# Choosing a film for a coupling measurement

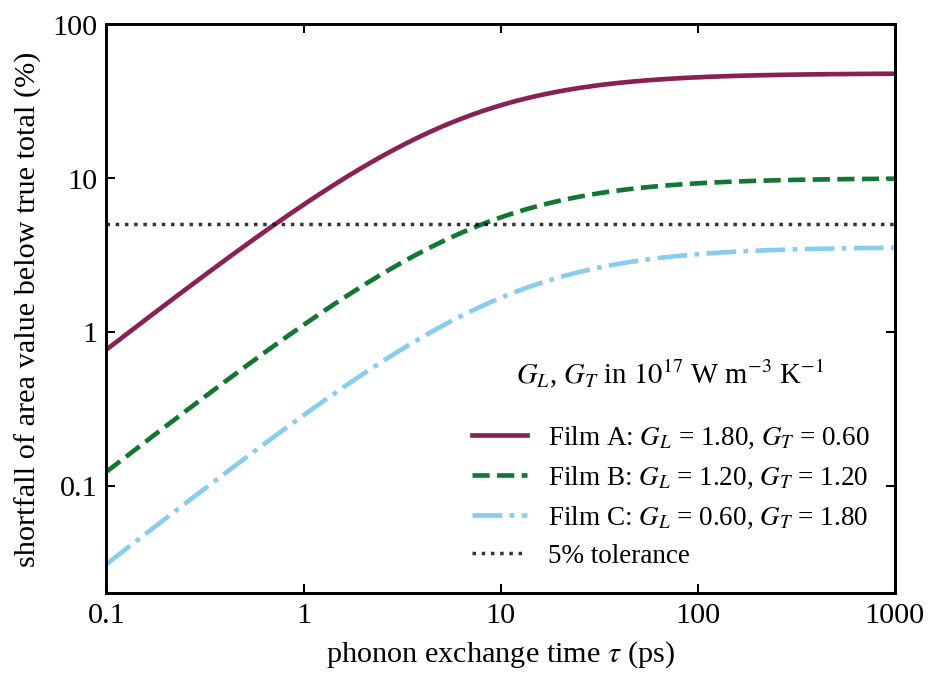

**Problem.** You want the total electron-phonon coupling $G$ of a metal film from its relaxation after a laser pulse. Your method divides the heat gained by the lattice, per unit volume, by the time integral of $T_e-T_{\rm lat}$, the electron temperature minus the mean lattice temperature. Call the result the area value.

The data sheet shows how far this value falls below the true total in three model films. Each has a longitudinal phonon branch with coupling $G_L$ and a transverse pair with coupling $G_T$. Each group has its own temperature, and they exchange heat in a time $\tau$. The heat capacities are the same in all three films, but the sheet does not list them.

You know only that $\tau$ lies between 3 and 30 ps, and you accept an error of 5%.

(a) Which film do you choose?  
(b) With $G_L+G_T$ held at 2.40, in the units of the sheet, which $G_L$ would remove the error, and how closely must you hit it?

## (a) Choosing from the three

Mark 3 and 30 ps on the horizontal axis and follow each curve between them. Film A lies above the dotted line throughout. Film B starts below it and crosses inside your range; read $\tau$ at that crossing, because it is the longest exchange time for which B is acceptable. Film C stays below the line all the way. **Choose C.**

B has equal couplings, yet C does better. What must match is the heating rate of each group, its coupling divided by its heat capacity.

## (b) Designing a better one

**Find the target.** Go to the left edge, where the curves are straight and parallel. Here exchange is fast, and the shortfall is proportional to $\tau(\Delta g)^2$, with $\Delta g$ the difference between the two heating rates. One factor $\Delta g$ opens a temperature gap between the groups; the other measures how strongly that gap alters the heat flow from the electrons.

At fixed total coupling, $\Delta g$ is linear in $G_L$. The shortfall at one small $\tau$ is therefore proportional to $(G_L-G_0)^2$, where $G_0$ is the value we want.

Read the left ends of the green and light blue curves. Their ratio is about 4, so B is twice as far from $G_0$ as C is. Two positions satisfy this:

- between the films: $1.20-G_0=2(G_0-0.60)$, so $G_0=0.80$;
- below both: $1.20-G_0=2(0.60-G_0)$, so $G_0=0$.

Film A decides. The predicted ratio of A to B is

$$\left(\frac{1.80-0.80}{1.20-0.80}\right)^2=6.25 \quad\text{or}\quad \left(\frac{1.80}{1.20}\right)^2=2.25 .$$

Compare the dark red and green curves at the left edge: the first prediction fits. The target is $G_L=0.80$, $G_T=1.60$.

Equal heating rates at this point mean that the heat capacities also stand as 1:2. The three curves have supplied the ratio missing from the data sheet.

**Find the margin.** The shortfall grows with $\tau$, so a film that passes without any exchange passes for every $\tau$. In that limit each group must be heated by the electrons alone, and the weakly coupled one holds up the whole relaxation. With heat capacities 1:2, the area value becomes

$$G_{\rm area}=\frac{9}{1/G_L+4/G_T}.$$

Test it on film B: $9/(1/1.20+4/1.20)=2.16$, which is 10% below 2.40. That is the level at which the green curve flattens.

For a 5% tolerance we need $G_{\rm area}\ge 0.95\times2.40=2.28$, or

$$\frac{1}{G_L}+\frac{4}{2.40-G_L}\le\frac{9}{2.28}=3.947 .$$

This holds for $G_L$ from about 0.57 to 1.07. **Aim for 0.80; anything in that window will do, whatever the exchange time.** Film C is inside it, close to the lower end.

The window assumes that all modes within a group heat at the same rate. In a real metal they may not, and then some shortfall would remain even at $G_L=0.80$, so leave part of the 5% for it.